# Cusps of Hartree–Fock orbitals and the missing correlation cusp of a determinant

## Conventions and statement

Atomic units are used, with lengths in bohr and energies in hartree. $H$ is the nonrelativistic Coulomb Hamiltonian of $N$ electrons among fixed point nuclei of charges $Z_A$ at positions $\mathbf R_A$. An overbar denotes the average over a sphere centred on the singular point under study, and a prime on a radial function denotes its derivative. Slopes at zero radius are limits from above.

The determinant $\Phi$ consists of $N$ orthonormal spin orbitals, each with spin up or down and a real spatial part $\varphi_i$. The $\varphi_i$ are taken to be continuous and bounded, $|\varphi_i|\le M$. Canonical unrestricted Hartree–Fock orbitals solve

$$\Big(-\tfrac12\nabla^2-\sum_A\frac{Z_A}{|\mathbf r-\mathbf R_A|}\Big)\varphi_i+J\varphi_i-K\varphi_i=\varepsilon_i\varphi_i, \tag{1}$$

where

$$J\varphi_i=\sum_j v_{jj}\,\varphi_i,\qquad K\varphi_i=\sum_{j\parallel i}v_{ji}\,\varphi_j,\qquad v_{ji}(\mathbf r)=\int\frac{\varphi_j(\mathbf r')\varphi_i(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'.$$

The first sum runs over all occupied spin orbitals, the second over those with the spin of orbital $i$.

**Nuclear cusp.** At a nucleus of charge $Z$, placed at the origin, every occupied solution of (1) obeys

$$\bar\varphi_i'(0)=-Z\,\varphi_i(0). \tag{2}$$

**Missing correlation cusp.** Where two electrons meet, away from the nuclei and the other electrons, $\Phi$ has zero averaged slope in their distance $r_{12}$. Its local energy behaves as

$$E_{\mathrm L}=\frac{H\Phi}{\Phi}=+\frac1{r_{12}}+O(1). \tag{3}$$

For opposite spins, (3) holds if $\Phi\ne0$ at the meeting point. For equal spins it holds along any line of approach on which $\Phi$ has a simple zero.

Problems 1 to 4 prove these statements. Problems 5 to 7 turn (2) into a test of a Slater basis and apply both statements to the carbon atom.

## Problem 1. The cusp lemma

Let $f$ be continuous in a ball about the origin and twice continuously differentiable for $r>0$, where it satisfies

$$-\frac1{2m}\nabla^2f+\frac qr\,f=g$$

with constants $m>0$ and $q$ and a bounded function $g$. Show that

$$\bar f'(0)=m\,q\,f(0). \tag{4}$$

**Solution.** The angular part of the Laplacian averages to zero over a sphere, so

$$\big(r^2\bar f'\big)'=2m\,\big(q\,r\bar f-r^2\bar g\big).$$

The right side is bounded, so $r^2\bar f'$ has a limit $B$ as $r\to0$. If $B$ were nonzero, $\bar f$ would diverge as $-B/r$, against the continuity of $f$. Hence $B=0$, and integration gives

$$\bar f'(r)=\frac{2mq}{r^2}\int_0^r\rho\,\bar f(\rho)\,d\rho-\frac{2m}{r^2}\int_0^r\rho^2\,\bar g(\rho)\,d\rho .$$

By continuity the first term tends to $mqf(0)$. The second is at most $\tfrac23mr\sup|g|$ in magnitude and tends to zero. This proves (4).

## Problem 2. The nuclear cusp of the orbitals

Show that $J\varphi_i$ and $K\varphi_i$ are bounded, and deduce (2).

**Solution.** Split the integral for $v_{ji}$ at $|\mathbf r-\mathbf r'|=1$. In the inner region the orbital product is at most $M^2$ in magnitude, and the kernel integrates to $\int_0^1 4\pi\rho\,d\rho=2\pi$. In the outer region the kernel is at most 1, and the Cauchy–Schwarz inequality gives $\int|\varphi_j\varphi_i|\,d^3r'\le1$. Therefore $|v_{ji}|\le2\pi M^2+1$, and at every point, the nuclei included,

$$|J\varphi_i|,\ |K\varphi_i|\le NM\,(2\pi M^2+1).$$

Away from the nuclei, (1) and the Poisson equations $\nabla^2v_{ji}=-4\pi\varphi_j\varphi_i$ express the Laplacians of the $\varphi_i$ and $v_{ji}$ as polynomials in these same functions, with smooth coefficients. Repeated use of the elliptic regularity theorem then makes the orbitals smooth there.

Now move every term of (1) to the right except the kinetic energy and the attraction of the nucleus at the origin:

$$-\tfrac12\nabla^2\varphi_i-\frac Zr\varphi_i=\varepsilon_i\varphi_i-J\varphi_i+K\varphi_i+\sum_{\mathbf R_A\ne0}\frac{Z_A\,\varphi_i}{|\mathbf r-\mathbf R_A|}.$$

The right side is bounded in a closed ball that contains no other nucleus. The lemma with $m=1$ and $q=-Z$ gives (2).

No division by $\varphi_i$ was needed, so an orbital that vanishes at the nucleus has zero averaged slope there. Since (2) is linear, it also holds for any linear combination of the orbitals.

## Problem 3. The electron–electron cusp of an eigenfunction

Fix the spins of all electrons and put $\mathbf u=\mathbf r_1-\mathbf r_2$, $u=r_{12}$ and $\mathbf X=\tfrac12(\mathbf r_1+\mathbf r_2)$. Hold $\mathbf X$ and the other electrons at distinct points, none of them at a nucleus. Separate the singular part of $H$ and derive Kato's condition

$$\frac{\partial\bar\Psi}{\partial u}\bigg|_{u=0}=\tfrac12\,\Psi\big|_{u=0} \tag{5}$$

for an eigenfunction $\Psi$. Take as premises that $\Psi$ is continuous, that it is twice continuously differentiable for $u>0$, and that its Laplacians in $\mathbf X$ and in the other electrons' coordinates stay bounded near $u=0$.

**Solution.** The chain rule gives $\nabla_{1,2}=\tfrac12\nabla_X\pm\nabla_u$, so

$$-\tfrac12\big(\nabla_1^2+\nabla_2^2\big)=-\nabla_u^2-\tfrac14\nabla_X^2,\qquad H=-\nabla_u^2+\frac1u+H_{\mathrm r}.$$

The remainder $H_{\mathrm r}$ contains $-\tfrac14\nabla_X^2$, the kinetic energy of the other electrons and all other Coulomb terms. It has no derivative in $\mathbf u$, its potentials are smooth near $\mathbf u=0$, and it is unchanged under $\mathbf u\to-\mathbf u$.

The equation $H\Psi=E\Psi$ becomes

$$-\nabla_u^2\Psi+\frac1u\Psi=(E-H_{\mathrm r})\Psi ,$$

and the premises make the right side bounded. The lemma with $m=\tfrac12$ and $q=1$ gives (5).

## Problem 4. The determinant at electron coalescence

In the geometry of Problem 3, let the orbitals be smooth away from the nuclei. Show that $\Phi$ has zero averaged slope in $u$ and prove (3). Find the constant $\gamma$ for which a factor $e^{\gamma u}$ removes the pole.

**Solution.** $\Phi$ is a finite sum of orbital products, in which electrons 1 and 2 have the arguments $\mathbf X\pm\mathbf u/2$. It is therefore smooth in the Cartesian components of $\mathbf u$:

$$\Phi=\Phi_0+\mathbf b\cdot\mathbf u+O(u^2).$$

The linear term averages to zero over directions, so $\bar\Phi=\Phi_0+O(u^2)$. The averaged slope vanishes, and (5) is violated wherever $\Phi_0\ne0$.

Define $W=(-\nabla_u^2+H_{\mathrm r})\Phi$, which is also smooth near $\mathbf u=0$. With $\nabla_u^2e^{\gamma u}=(\gamma^2+2\gamma/u)\,e^{\gamma u}$, the product rule gives

$$\frac{H(e^{\gamma u}\Phi)}{e^{\gamma u}\Phi}=\frac{1-2\gamma}{u}-\gamma^2-2\gamma\,\frac{\partial_u\Phi}{\Phi}+\frac W\Phi , \tag{6}$$

where $\partial_u$ is the derivative at fixed direction $\hat{\mathbf u}$.

*Opposite spins.* If $\Phi_0\ne0$, the last two terms of (6) are bounded. The local energy is $(1-2\gamma)/u+O(1)$.

*Equal spins.* Antisymmetry makes $\Phi$ odd in $\mathbf u$, so $\Phi=u\,\mathbf b\cdot\hat{\mathbf u}+O(u^3)$. The operator that defines $W$ preserves this parity, so $W$ is odd and of order $u$. Along a direction with $\mathbf b\cdot\hat{\mathbf u}\ne0$, the quotient $W/\Phi$ is bounded and $\partial_u\Phi/\Phi=1/u+O(u)$. The local energy is $(1-4\gamma)/u+O(1)$.

Setting $\gamma=0$ proves (3) in both cases: the kinetic energy of the determinant has no pole to cancel the repulsion. The pole disappears for $\gamma=\tfrac12$ with opposite spins and for $\gamma=\tfrac14$ with equal spins. The proof used smoothness and antisymmetry, so (3) extends, under the same conditions, to any finite linear combination of such determinants.

## Problem 5. The cusp ratio in a Slater basis

Expand an atomic orbital as $\varphi=\sum_\mu c_\mu\chi_\mu$ in Slater functions centred on the nucleus,

$$\chi_\mu=R_\mu(r)\,Y_\mu,\qquad R_\mu=\mathcal N_\mu\,r^{n_\mu-1}e^{-\zeta_\mu r},\qquad \mathcal N_\mu=\frac{(2\zeta_\mu)^{n_\mu+1/2}}{\sqrt{(2n_\mu)!}} .$$

Here $Y_\mu$ is a normalised real spherical harmonic of degree $l_\mu$, and $n_\mu>l_\mu$ is an integer. For $\varphi(0)\ne0$, show that the cusp ratio is

$$\kappa\equiv-\frac{\bar\varphi'(0)}{Z\varphi(0)}=\frac{\sum_{1s}c_\mu\mathcal N_\mu\zeta_\mu-\sum_{2s}c_\mu\mathcal N_\mu}{Z\sum_{1s}c_\mu\mathcal N_\mu}, \tag{7}$$

where the sums run over the basis functions of the type indicated. Find the consequence of $\kappa\ne1$ for an $s$ orbital.

**Solution.** Functions with $l_\mu>0$ vanish at the origin and have zero spherical average. The $s$ functions share the factor $1/\sqrt{4\pi}$, which cancels in the ratio. A $1s$ radial function has value $\mathcal N_\mu$ and slope $-\mathcal N_\mu\zeta_\mu$ at the origin. A $2s$ radial function has value zero and slope $\mathcal N_\mu$. For $n_\mu\ge3$ both value and slope vanish. Adding these contributions gives (7).

Condition (2) means $\kappa=1$. The finite-basis (Roothaan) equations require the residual of (1) to be orthogonal to each basis function. They do not require it to vanish pointwise, so Problem 2 does not fix $\kappa$.

An $s$ orbital has the power series $\varphi=\varphi(0)\,[1-Z\kappa r+O(r^2)]$. With $\nabla^2\varphi=\varphi''+2\varphi'/r$ it follows that

$$\frac1\varphi\Big(-\tfrac12\nabla^2-\frac Zr\Big)\varphi=\frac{Z(\kappa-1)}{r}+O(1). \tag{8}$$

Thus $Z(\kappa-1)$ is the strength of the uncancelled pole at the nucleus.

## Problem 6. Fock matrices of carbon in a minimal basis

Take carbon, $Z$ = 6, with doubly occupied $1s$ and $2s$ orbitals and with spin-up electrons in $2p_x$ and $2p_y$. The model basis consists of a $1s$ function $\chi_1$, a $2s$ function $\chi_2$, and three $2p$ functions with the same radial factor $R_2$ as $\chi_2$. The assumed exponents are $\zeta_1$ = 5.7 and $\zeta_2$ = 1.6, and all numbers below belong to this model. Construct the $s$ blocks of the Fock matrices for both spins.

**Solution.** The Fock operators commute with the reflections of $x$, $y$ and $z$, so each $p$ function decouples from all other basis functions. For either spin the two occupied $s$ orbitals span the whole space of $\chi_1$ and $\chi_2$. Their density matrix is therefore $P=S^{-1}$, with $S$ the overlap matrix, and the determinant is self-consistent without iteration.

Let $h$ be the matrix of $-\tfrac12\nabla^2-Z/r$. The formula $\int_0^\infty r^ae^{-pr}dr=a!/p^{a+1}$ gives $S_{11}=S_{22}=1$ and

$$S_{12}=\frac{6\,\mathcal N_1\mathcal N_2}{(\zeta_1+\zeta_2)^4},\qquad h_{11}=\frac{\zeta_1^2}{2}-Z\zeta_1,\qquad h_{22}=\frac{\zeta_2^2}{6}-\frac{Z\zeta_2}{2},$$

$$h_{12}=S_{12}\Big[\frac{(\zeta_1-Z)(\zeta_1+\zeta_2)}{3}-\frac{\zeta_1^2}{2}\Big].$$

The multipole expansion of $1/r_{12}$ leads to the radial integrals

$$(\mu\nu|\lambda\sigma)_k=\int_0^\infty\!\!\int_0^\infty R_\mu(r_1)R_\nu(r_1)\,\frac{r_<^k}{r_>^{k+1}}\,R_\lambda(r_2)R_\sigma(r_2)\,r_1^2r_2^2\,dr_1\,dr_2 ,$$

where $r_<$ and $r_>$ are the smaller and the larger radius. Put $a=n_\mu+n_\nu$ and $p=\zeta_\mu+\zeta_\nu$, and define $a'$ and $p'$ likewise from $\lambda$ and $\sigma$. Integrating over the larger radius first in each of the two regions gives

$$(\mu\nu|\lambda\sigma)_k=\mathcal N_\mu\mathcal N_\nu\mathcal N_\lambda\mathcal N_\sigma\,\big[A_k(a,p;a',p')+A_k(a',p';a,p)\big],$$

$$A_k(a,p;a',p')=(a'-k-1)!\sum_{j=0}^{a'-k-1}\frac{(a+k+j)!}{j!\;(p')^{a'-k-j}\,(p+p')^{a+k+j+1}} .$$

Between $s$ functions, each $2p$ electron contributes the spherical part of its Coulomb potential, $(\mu\nu|22)_0$. Its exchange term acts on spin-up orbitals and is a dipole term with angular factor $\tfrac13$. Hence

$$F^\downarrow_{\mu\nu}=h_{\mu\nu}+\sum_{\lambda\sigma}P_{\lambda\sigma}\big[2(\mu\nu|\lambda\sigma)_0-(\mu\lambda|\sigma\nu)_0\big]+2(\mu\nu|22)_0,$$

$$F^\uparrow_{\mu\nu}=F^\downarrow_{\mu\nu}-\tfrac23(\mu2|2\nu)_1 .$$

The overlap is $S_{12}$ = 0.2150, and the matrix elements in hartree are:

| Matrix | Element 11 | Element 12 | Element 22 |
|---|---|---|---|
| $h$ | -17.9550 | -3.6499 | -4.3733 |
| $F^\downarrow$ | -11.2518 | -2.5327 | -1.0894 |
| $F^\uparrow$ | -11.2846 | -2.5835 | -1.3464 |

## Problem 7. The cusps of the carbon determinant

Find the cusp ratios of the four canonical $s$ orbitals of Problem 6. Decide whether other exponents could make all of them satisfy (2), and determine the local energy where two electrons of opposite spin meet.

**Solution.** For each spin the orbital energies are the roots of $\det(F-\varepsilon S)=0$, the lower root belonging to $1s$. The second row of the secular equations gives the coefficient ratio $t=c_2/c_1$, and (7) gives the cusp ratio:

$$t=-\frac{F_{12}-\varepsilon S_{12}}{F_{22}-\varepsilon},\qquad \kappa=\frac1Z\Big(\zeta_1-t\,\frac{\mathcal N_2}{\mathcal N_1}\Big).$$

With $\mathcal N_2/\mathcal N_1$ = 0.1374 the results are:

| Orbital | $\varepsilon$ (hartree) | $t$ | $\kappa$ | $Z(\kappa-1)$ |
|---|---|---|---|---|
| $1s\uparrow$ | -11.287 | 0.0158 | 0.9496 | -0.302 |
| $1s\downarrow$ | -11.253 | 0.0111 | 0.9497 | -0.302 |
| $2s\uparrow$ | -0.791 | −4.348 | 1.0496 | 0.297 |
| $2s\downarrow$ | -0.544 | −4.433 | 1.0515 | 0.309 |

The $1s$ orbitals have $\kappa<1$: they are too flat at the nucleus, and the pole in (8) is negative. The $2s$ orbitals have $\kappa>1$ and a positive pole. The $2p$ orbitals satisfy (2) with both sides zero.

No choice of exponents gives both $s$ orbitals of one spin the correct cusp. If both satisfied the linear condition (2), so would $\chi_2$, which is a combination of them. But $\chi_2$ has zero value and nonzero slope at the nucleus. A change of basis type does succeed: with $\zeta_1=Z$ and a $3s$ function in place of $\chi_2$, (7) gives $\kappa=1$ for any coefficients with $c_1\ne0$.

The cusp ratios of the four $s$ orbitals in the basis of Problem 6 are compared in the figure with the exact value $\kappa=1$, as $\zeta_1$ is varied at fixed $Z$ = 6 and $\zeta_2$ = 1.6. The two spins nearly coincide, but the $2s$ curves lie above the $1s$ curves throughout and reach $\kappa=1$ at a smaller exponent. The assumed $\zeta_1$ = 5.7 lies between the $2s$ and $1s$ crossings, so a change of $\zeta_1$ that repairs one cusp worsens the other.

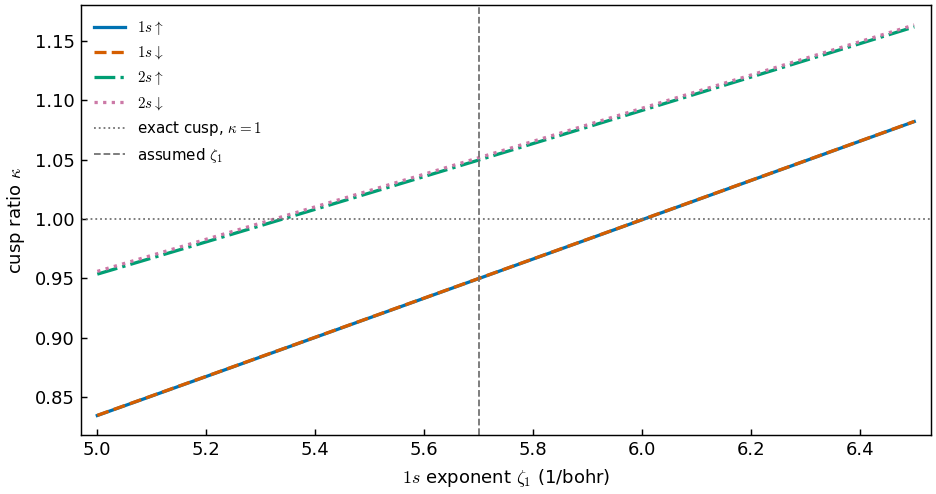

For fixed spins, $\Phi$ is proportional to the product of a $4\times4$ spin-up determinant and a $2\times2$ spin-down determinant. Place one electron of each spin at a point $\mathbf X\ne0$. Since $\chi_1(\mathbf X)\ne0$ and the occupied orbitals of each spin are linearly independent, the other four electrons can be placed at distinct points off the nucleus so that neither determinant vanishes. Slater functions are smooth away from the nucleus, so Problem 4 applies. At such a configuration the carbon determinant has zero averaged slope in $r_{12}$, where (5) calls for $\Phi_0/2$, and its local energy is $+1/r_{12}+O(1)$. This holds for any exponents, and also in the basis that satisfies the nuclear cusp condition.